\section*{In-plane mass of tilted L valleys in a (100) channel: can I drop the cross terms?}

I am modelling electrons in a thin Ge (100) channel. The valleys lie at the four L points, so their long axes are tilted against the surface normal, and the inverse-mass tensor has off-diagonal elements in surface axes. My model is this:

\begin{itemize}
\item Each valley is an ellipsoid with assumed masses $m_l=1.6\,m_0$ along its $\langle111\rangle$ axis and $m_t=0.08\,m_0$ across it, where $m_0$ is the free-electron mass.
\item The channel is a flat well of thickness $L=8$ nm with hard walls.
\item The sheet density is $N=0.1$ nm$^{-2}$, at $T=0$. Valleys are uncoupled, and electrons do not interact.
\end{itemize}

I need the lowest subband energy $E_1$, the in-plane masses, and the Fermi energy. May I simply drop the cross terms and use $1/w_{11}$ and $1/w_{22}$ as the in-plane masses?

\subsection*{Answer}

No. The cross terms can be removed from the $z$ equation, but they leave a correction in the in-plane masses. In your model it changes one of them by a factor of 5.01.

\textbf{1. Removing the cross terms.} Let $z$ (index 3) be the surface normal, and measure $\mathbf k$ from the valley minimum and energy from the band edge there. With a constant, symmetric, positive definite inverse-mass tensor $w$, the envelope Hamiltonian is
\begin{equation}
H=\frac{\hbar^2}{2}\sum_{i,j=1}^{3}w_{ij}k_ik_j+V(z),\qquad k_3=-i\frac{d}{dz}.
\end{equation}
The in-plane components $k_1,k_2$ are good quantum numbers. Define $\kappa=(w_{13}k_1+w_{23}k_2)/w_{33}$ and complete the square in $k_3$:
\begin{equation}
H=\frac{\hbar^2w_{33}}{2}(k_3+\kappa)^2+\frac{\hbar^2}{2}\sum_{i,j=1}^{2}\left(w_{ij}-\frac{w_{i3}w_{j3}}{w_{33}}\right)k_ik_j+V(z).
\end{equation}
Now write the $z$ part of the envelope as $e^{-i\kappa z}\zeta(z)$. Since
\begin{equation}
(k_3+\kappa)\,e^{-i\kappa z}\zeta=e^{-i\kappa z}\left(-i\frac{d\zeta}{dz}\right),
\end{equation}
$\zeta$ obeys an ordinary one-dimensional equation with mass $m_z=1/w_{33}$. The phase factor has modulus 1, so the hard-wall condition $\zeta=0$ is unchanged. The in-plane motion is governed by
\begin{equation}
W_{ij}=w_{ij}-\frac{w_{i3}w_{j3}}{w_{33}},\qquad i,j=1,2.
\end{equation}

This also shows what goes wrong with $1/w_{11}$. For real $\zeta$ the mean of $k_3$ is $-\kappa$, which makes the mean velocity along $z$, $\hbar w_{33}\langle k_3+\kappa\rangle$, vanish as a bound state requires. Using $w_{11}$ amounts to setting $k_3=0$ instead.

\textbf{2. Density-of-states mass.} Eliminating the third row and column gives $\det W=\det w/w_{33}$. With principal masses $m_1,m_2,m_3$, $\det w=1/(m_1m_2m_3)$, so per valley
\begin{equation}
m_d=(\det W)^{-1/2}=\left(\frac{m_1m_2m_3}{m_z}\right)^{1/2}.
\end{equation}

\textbf{3. The L valleys.} Take $z\parallel[100]$, $x\parallel[011]$ and $y\parallel[0\bar11]$. The $[111]$ valley axis is then $\mathbf n=(\sqrt{2/3},\,0,\,\sqrt{1/3})$, and
\begin{equation}
w_{ij}=\frac{\delta_{ij}}{m_t}+\left(\frac1{m_l}-\frac1{m_t}\right)n_in_j.
\end{equation}
Inserting $\mathbf n$ gives
\begin{equation}
m_z=\frac{3m_lm_t}{2m_l+m_t},\qquad m_x=\frac1{W_{11}}=\frac{2m_l+m_t}{3},\qquad m_y=m_t,
\end{equation}
with $W_{12}=0$. Numerically,
\begin{equation}
m_z=0.117\,m_0,\quad m_x=1.09\,m_0,\quad m_y=0.0800\,m_0,\quad m_d=\sqrt{m_xm_y}=0.296\,m_0.
\end{equation}
Dropping the cross terms would have given $1/w_{11}=3m_lm_t/(m_l+2m_t)=0.218\,m_0$ in place of $m_x$.

How does the error from dropping the cross terms grow as the valley becomes more elongated? The plot shows $m_x$ and $1/w_{11}$ for the $[111]$ valley against $m_l$, with $m_t=0.08\,m_0$ held fixed. The two agree at $m_l=m_t$, where the valley is spherical, but then $m_x$ rises linearly while $1/w_{11}$ levels off below $3m_t$.

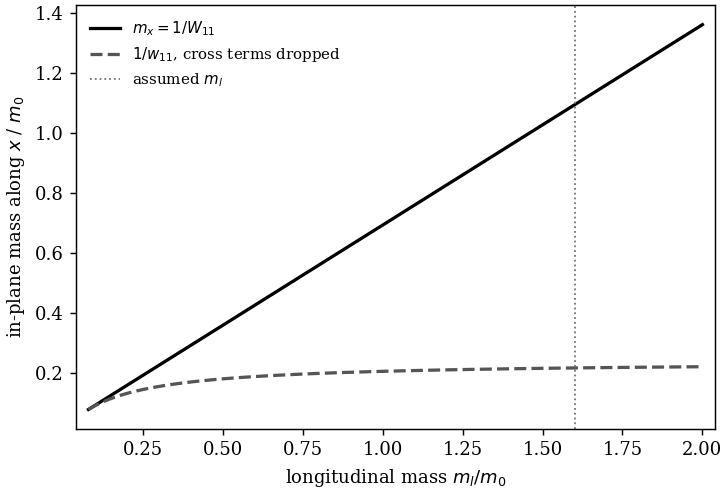

All four valley axes have $n_3^2=1/3$, so they share $m_z$ and $m_d$. Two valleys have the mass $m_x$ along $x$; in the other two, the roles of $x$ and $y$ are exchanged.

\textbf{4. Subbands.} For the hard-wall well,
\begin{equation}
E_n=\frac{\hbar^2\pi^2n^2}{2m_zL^2},\qquad E_1=50.2\ \text{meV},\qquad E_2-E_1=3E_1=151\ \text{meV}.
\end{equation}

\textbf{5. Fermi energy.} Suppose that the first subband alone is occupied. In each valley the filled states form an ellipse of area $2\pi m_d(E_F-E_1)/\hbar^2$ in the $(k_1,k_2)$ plane. Counting two spins and four valleys, with $(2\pi)^{-2}$ states per unit area of $\mathbf k$ space and of channel,
\begin{equation}
N=\frac{4m_d}{\pi\hbar^2}(E_F-E_1)
\quad\Rightarrow\quad
E_F-E_1=\frac{\pi\hbar^2N}{4m_d}=20.2\ \text{meV}.
\end{equation}
This is less than $E_2-E_1$, so the supposition is consistent. Measured from the bulk band edge of the model, $E_F=70.4$ meV.

With the cross terms dropped, $E_1$ would stay the same, because $w_{33}$ does. However, $E_F-E_1$ would come out as 45.3 meV, too large by the factor $\sqrt{m_xw_{11}}=2.24$. So keep $m_z=1/w_{33}$, but take the in-plane masses from $W$, not from $w$.